# Transient uptake of a precursor by a resist with abundant first-order traps

## The model and the claim

**Student:** A metal precursor diffuses into a reactive photoresist and binds there. Diffusion into a half-space gives an uptake proportional to $\sqrt t$, and trapping removes the very molecules that diffuse. How can the uptake become linear in time?

**Lecturer:** We need the premises first. A model resist fills the half-space $x>0$ and contains no precursor at $t=0$. Let $c(x,t)$ be the number density of mobile molecules and $b(x,t)$ that of bound ones. The mobile molecules obey Fick's law with a constant diffusivity $D$, and the resist neither swells nor changes temperature. From $t=0$ on, the vapour holds the mobile density just inside the surface at a constant value $C_s$.

Each molecule can bind irreversibly to one immobile site. The sites have a uniform initial density $N$, and the binding rate per volume is $k(1-b/N)c$. Calling the traps abundant means that we set $b/N$ to zero in this rate. Then

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-kc,\qquad \frac{\partial b}{\partial t}=kc,\tag{1}$$

with $c(0,t)=C_s$ and $c(x,0)=b(x,0)=0$. We require $c$ to be bounded and to vanish as $x\to\infty$.

**Student:** You have dropped the factor that stops the reaction, so you owe me a bound on the error. And which molecules count as uptake?

**Lecturer:** The bound will follow from the solution. The uptake $Q$ counts all molecules present per unit area during the exposure, mobile and bound:

$$Q=M+B,\qquad M=\int_0^\infty c\,dx,\qquad B=\int_0^\infty b\,dx.$$

Adding the two equations (1) and integrating over depth gives $dQ/dt=J$, where $J=-D\,\partial c/\partial x$ at $x=0$ is the inward flux. Define a length and a dimensionless time,

$$\ell=\sqrt{D/k},\qquad \tau=kt.$$

The claim is

$$Q=C_s\ell\,G(\tau),\qquad G(\tau)=\left(\tau+\tfrac12\right)\operatorname{erf}\sqrt\tau+\sqrt{\frac{\tau}{\pi}}\,e^{-\tau},\tag{2}$$

where $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-w^2}dw$ and $\operatorname{erfc}z=1-\operatorname{erf}z$. One derivation will count the molecules as they cross the surface, and the other will count them inside the resist.

## First derivation: Laplace transform in time

**Lecturer:** Put $\bar c(x,s)=\int_0^\infty e^{-st}c(x,t)\,dt$ with $s>0$. Because the resist starts empty, the time derivative transforms into $s\bar c$, and the first of equations (1) becomes

$$D\frac{\partial^2\bar c}{\partial x^2}=(s+k)\,\bar c,\qquad \bar c(0,s)=\frac{C_s}{s}.$$

Of its two exponential solutions, the growing one is excluded because $c$ is bounded. Hence

$$\bar c=\frac{C_s}{s}\exp\left(-x\sqrt{\frac{s+k}{D}}\right),\qquad \bar J=C_s\sqrt D\,\frac{\sqrt{s+k}}{s}.\tag{3}$$

**Student:** The shift theorem would handle $s+k$, but the denominator contains an unshifted $s$. How do you invert that?

**Lecturer:** Write the root as $(s+k)/\sqrt{s+k}$ and split the fraction:

$$\bar J=C_s\sqrt D\left[\frac{1}{\sqrt{s+k}}+\frac{k}{s\sqrt{s+k}}\right].$$

The transform of $1/\sqrt{\pi t}$ is $1/\sqrt s$, since $\Gamma(1/2)=\sqrt\pi$. By the shift theorem, the first term in the bracket is then the transform of $e^{-kt}/\sqrt{\pi t}$. Division by $s$ corresponds to integration from zero to $t$, so the second term is the transform of

$$k\int_0^t\frac{e^{-kt'}}{\sqrt{\pi t'}}\,dt'=\sqrt k\,\operatorname{erf}\sqrt{kt},$$

where we substituted $kt'=w^2$. Together they give

$$J=C_s\sqrt{Dk}\left[\operatorname{erf}\sqrt\tau+\frac{e^{-\tau}}{\sqrt{\pi\tau}}\right].\tag{4}$$

**Student:** That flux is infinite at $t=0$. Does the uptake even exist?

**Lecturer:** It does, because the divergence goes as $t^{-1/2}$ and is integrable. With $dt=d\tau/k$ and $\sqrt{Dk}/k=\ell$,

$$\frac{Q}{C_s\ell}=\int_0^\tau\operatorname{erf}\sqrt u\,du+\int_0^\tau\frac{e^{-u}}{\sqrt{\pi u}}\,du.$$

The second integrand is the derivative of $\operatorname{erf}\sqrt u$, so the second integral is $\operatorname{erf}\sqrt\tau$. For the first, integrate by parts twice:

$$\int_0^\tau\operatorname{erf}\sqrt u\,du=\tau\operatorname{erf}\sqrt\tau-\int_0^\tau\sqrt{\frac u\pi}\,e^{-u}du,$$

$$\int_0^\tau\sqrt{\frac u\pi}\,e^{-u}du=-\sqrt{\frac\tau\pi}\,e^{-\tau}+\tfrac12\operatorname{erf}\sqrt\tau.$$

The error function collects the coefficient $\tau-\tfrac12+1=\tau+\tfrac12$, and the exponential term enters with a plus sign. That is equation (2).

## Second derivation: counting molecules by age

**Student:** You inverted the flux without finding where the molecules are. Can you reach (2) from the profile, with no transform and no use of (4)?

**Lecturer:** Start with the traps switched off. The trial form $c_0=C_sf(\eta)$ with $\eta=x/(2\sqrt{Dt})$ reduces the diffusion equation to $f''+2\eta f'=0$. Thus $f'$ is proportional to $e^{-\eta^2}$, and the conditions $f(0)=1$ and $f(\infty)=0$ give

$$c_0(x,t)=C_s\operatorname{erfc}\frac{x}{2\sqrt{Dt}}.$$

Regard the surface as a steady source that also removes each molecule returning to it. Define the age $a$ of a molecule as the time since it left the surface. The molecules move independently, so those younger than $a$ form the profile that an exposure of duration $a$ would produce, namely $c_0(x,a)$. Their density per unit age is therefore

$$g(x,a)=\frac{\partial c_0(x,a)}{\partial a}=\frac{C_s\,x}{2\sqrt{\pi D}\,a^{3/2}}\exp\left(-\frac{x^2}{4Da}\right).$$

Now switch the traps on. A molecule is captured with probability $k$ per unit time wherever it is, so it is still mobile at age $a$ with probability $e^{-ka}$, whatever path it took. No molecule is older than $t$, and summing over ages gives

$$c(x,t)=\int_0^t e^{-ka}g(x,a)\,da.\tag{5}$$

**Student:** That is an argument about probabilities. Show me that (5) solves (1).

**Lecturer:** As a time derivative of $c_0$, the function $g$ obeys $\partial g/\partial a=D\,\partial^2g/\partial x^2$. For $x>0$ it vanishes as $a\to0$. Differentiate under the integral and integrate by parts:

$$D\frac{\partial^2c}{\partial x^2}=\int_0^t e^{-ka}\frac{\partial g}{\partial a}\,da=e^{-kt}g(x,t)+kc.$$

By (5), the term $e^{-kt}g(x,t)$ is $\partial c/\partial t$. So the differential equation holds, and the integral vanishes at $t=0$ as required.

**Student:** But $g$ carries a factor $x$. At the surface your integral seems to give zero instead of $C_s$.

**Lecturer:** As $x\to0$, the weight of $g$ concentrates at ever smaller ages, so the integral has to be done before the limit. Change the variable from $a$ to $\eta=x/(2\sqrt{Da})$:

$$c(x,t)=\frac{2C_s}{\sqrt\pi}\int_{x/(2\sqrt{Dt})}^\infty\exp\left(-\eta^2-\frac{x^2}{4\ell^2\eta^2}\right)d\eta.\tag{6}$$

The integrand is bounded by $e^{-\eta^2}$, and dominated convergence gives $c\to C_s$ as $x\to0$. The same bound gives $0\le c\le c_0$, so $c$ is bounded and vanishes at great depth. By the maximum principle, the bounded solution of this problem is unique.

**Student:** Then (5) is the profile. The uptake still needs an integral over depth.

**Lecturer:** Do that integral first, at fixed age. Since $\int_0^\infty x\,e^{-x^2/(4Da)}dx=2Da$, we have $\int_0^\infty g\,dx=C_s\sqrt{D/(\pi a)}$. The integrands are non-negative, so the order of integration may be exchanged, and

$$M=C_s\sqrt{\frac D\pi}\int_0^t\frac{e^{-ka}}{\sqrt a}\,da=C_s\ell\operatorname{erf}\sqrt\tau.\tag{7}$$

The second of equations (1) gives $B=k\int_0^tM(t')\,dt'$. A given age $a$ contributes to $M(t')$ for all $t'$ between $a$ and $t$, an interval of length $t-a$. Therefore

$$Q=M+B=C_s\sqrt{\frac D\pi}\int_0^t\left[1+k(t-a)\right]\frac{e^{-ka}}{\sqrt a}\,da.$$

The substitution $ka=w^2$ turns this into

$$\frac{Q}{C_s\ell}=\frac{2}{\sqrt\pi}\int_0^{\sqrt\tau}\left(1+\tau-w^2\right)e^{-w^2}dw.$$

The part with $1+\tau$ gives $(1+\tau)\operatorname{erf}\sqrt\tau$. For the rest, use $w^2e^{-w^2}=\tfrac12e^{-w^2}-\tfrac12\,d(we^{-w^2})/dw$, which contributes $-\tfrac12\operatorname{erf}\sqrt\tau+\sqrt{\tau/\pi}\,e^{-\tau}$. The sum is again (2). Subtracting (7) also gives the bound amount:

$$B=C_s\ell\left[\left(\tau-\tfrac12\right)\operatorname{erf}\sqrt\tau+\sqrt{\frac\tau\pi}\,e^{-\tau}\right].\tag{8}$$

## Early and late times

**Student:** The two routes agree. Where has my square-root law gone?

**Lecturer:** It is the limit $kt\ll1$. Expanding (2) in $\tau$ gives

$$Q=2C_s\sqrt{\frac{Dt}{\pi}}\left[1+\frac{kt}{3}+O(k^2t^2)\right].$$

The leading term is the uptake without traps. The first correction is positive, so trapping increases the uptake.

For late times, let $t\to\infty$ in (6). With $\beta=x/(2\ell)$ we need $I(\beta)=\int_0^\infty e^{-\eta^2-\beta^2/\eta^2}d\eta$. Differentiating with respect to $\beta$ and substituting $\eta\to\beta/\eta$ gives $I'=-2I$. Since $I(0)=\sqrt\pi/2$, it follows that $I=(\sqrt\pi/2)\,e^{-2\beta}$ and

$$c(x,\infty)=C_s\,e^{-x/\ell}.$$

The mobile profile stops advancing and decays over $\ell=\sqrt{D/k}$. Its surface slope tends to $-C_s/\ell$, which sustains the constant flux $C_s\sqrt{Dk}$. In (2) the error function tends to one and the exponential term dies out, so $Q$ approaches the straight line

$$Q_{\rm lin}=C_s\sqrt{Dk}\left(t+\frac{1}{2k}\right).\tag{9}$$

**Student:** The intercept of that line is $C_s\ell/2$, but by (7) the mobile amount tends to $C_s\ell$. Have you lost half of it?

**Lecturer:** The binding rate is $kM$, and it starts from zero while the mobile profile builds up. By (8), $B$ approaches $C_s\ell(\tau-\tfrac12)$, so it lags by a time $1/(2k)$. Adding the mobile amount $C_s\ell$ leaves the intercept $C_s\ell/2$.

How does the square-root law pass into the straight line? The plot shows $Q$ and its parts $M$ and $B$ against $\tau=kt$, together with the line (9) and the uptake without traps, $2C_s\sqrt{Dt/\pi}$, all in units of $C_s\ell$ so that the curves hold for any $D$, $k$ and $C_s$. At first nearly all molecules are mobile and $Q$ follows the square-root law; then $M$ levels off at $C_s\ell$, so $B$ grows at a steady rate and $Q$ approaches the line.

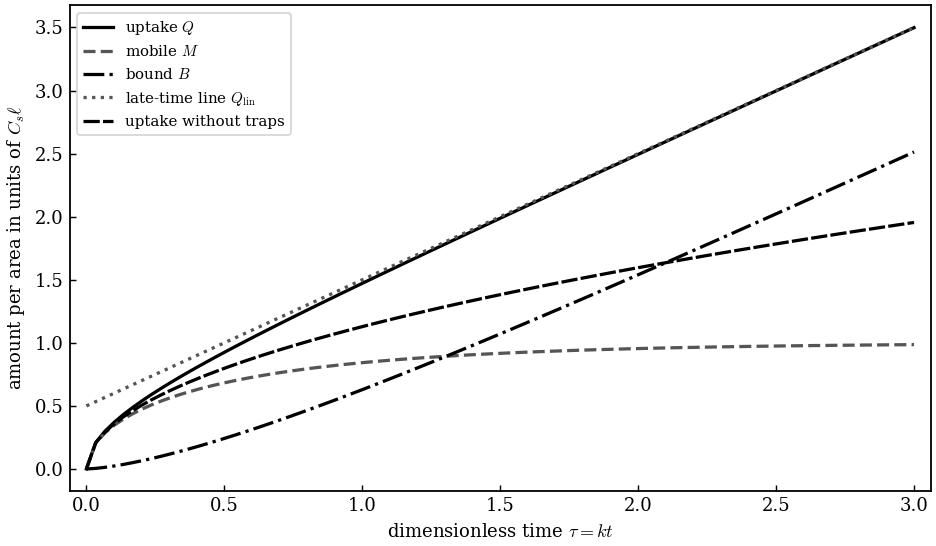

**Student:** And how late is late?

**Lecturer:** The derivative $G'$ is the bracket in (4), and one more differentiation gives

$$G''(\tau)=-\frac{e^{-\tau}}{2\sqrt\pi\,\tau^{3/2}}<0.\tag{10}$$

So $G'$ falls monotonically to one, and the gap $\tau+\tfrac12-G$ falls monotonically from $\tfrac12$ to zero. The uptake approaches the line from below. Solving $G=\tfrac{99}{100}(\tau+\tfrac12)$ shows that it lies within one per cent of the line once $kt$ exceeds 1.28.

For a model resist, take the assumed values $D$ = 50 nm²/s, $k$ = 0.5 s⁻¹ and $C_s$ = 0.01 nm⁻³. Then $\ell$ = 10 nm, the late flux is 0.0500 nm⁻² s⁻¹, and the one per cent mark is passed at 2.55 s. Equations (7), (8), (2) and (9) give these amounts for the model:

| $t$ (s) | $M$ (nm⁻²) | $B$ (nm⁻²) | $Q$ (nm⁻²) | $Q_{\rm lin}$ (nm⁻²) |
|---|---|---|---|---|
| 0.2 | 0.0345 | 0.00233 | 0.0369 | 0.0600 |
| 2 | 0.0843 | 0.0629 | 0.147 | 0.150 |
| 20 | 0.100 | 0.950 | 1.05 | 1.05 |

## What each route assumes

**Student:** Both routes solve (1). Do they really rest on different assumptions?

**Lecturer:** They share the physical premises, but their steps use different parts of them. The transform route needs linear equations with coefficients constant in time, so that transforming gives an ordinary differential equation at each $s$. Uniformity in depth makes its solution an exponential. Boundedness makes the transform exist, and Lerch's theorem makes the inverse unique among functions continuous for $t>0$.

That method does not need the binding to be irreversible. If bound molecules are released with a rate coefficient $k_r$, then $\partial b/\partial t=kc-k_rb$ and $\bar b=k\bar c/(s+k_r)$. Equation (3) survives with $s+k$ replaced by $s+ks/(s+k_r)$, although its inverse no longer leads to (2).

**Student:** And release would spoil the count by age, since a molecule could be mobile after having been caught.

**Lecturer:** Yes, the weight $e^{-ka}$ presupposes that capture is final. The age route also uses independent molecules and a capture rate independent of position. The latter condition lets the survival probability factor out of the average over paths.

That method does not need $k$ to be constant in time. For a uniform $k(t)$, replace the weight in (5) by $\exp[-\int_{t-a}^{t}k(t')\,dt']$. Each group of molecules with a common entry time still obeys the first of equations (1). In the transform route, the product $k(t)c$ would no longer become a multiple of $\bar c$. Equation (2) itself requires both conditions, irreversible binding and constant $k$.

**Student:** Neither route can detect an error in the shared premises. You still owe me the bound on site depletion.

**Lecturer:** Restore the factor $1-b/N$ and call the resulting uptake $Q_{\rm dep}$. The maximum principle gives $c\le C_s$, so throughout an exposure of duration $t$ the occupied fraction $b/N$ is at most

$$\theta=\frac{kC_st}{N}.$$

For $\theta<1$, the local rate coefficient lies between $k(1-\theta)$ and $k$. By the comparison principle for the diffusion equation, the profile lies between the two profiles with those constant coefficients. All three share the surface value $C_s$, so their surface fluxes are ordered too, with the stronger trapping drawing the larger flux.

Thus $Q_{\rm dep}$ lies between (2) evaluated with $k(1-\theta)$ and (2) evaluated with $k$. The lower value is $C_s\ell\,G((1-\theta)\tau)/\sqrt{1-\theta}$. By (10), $G$ is concave, and $G(0)=0$, so $G((1-\theta)\tau)\ge(1-\theta)G(\tau)$. Therefore

$$\sqrt{1-\theta}\;Q\le Q_{\rm dep}\le Q.$$

With an assumed site density $N$ = 2 nm⁻³, the model has $\theta$ = 0.0500 after 20 s. Depletion then lowers the uptake by at most 2.53 per cent.

**Student:** The half-space is a shared premise as well. What if the resist is a film?

**Lecturer:** For a film of thickness $L$ on an impermeable substrate, the steady solution of the first of equations (1) with zero slope at $x=L$ is $C_s\cosh[(L-x)/\ell]/\cosh(L/\ell)$. Its surface flux is $C_s\sqrt{Dk}\,\tanh(L/\ell)$. For an assumed thickness of 60 nm, the late slope of the model falls short of the half-space value by a fraction 1.2 × 10⁻⁵.

The linear law (9) therefore holds for constant $D$, $k$ and $C_s$, irreversible binding and $L\gg\ell$, within the window

$$1\ll kt\ll\frac{N}{C_s}.$$

This window exists when the site density far exceeds the mobile density at the surface, $N\gg C_s$.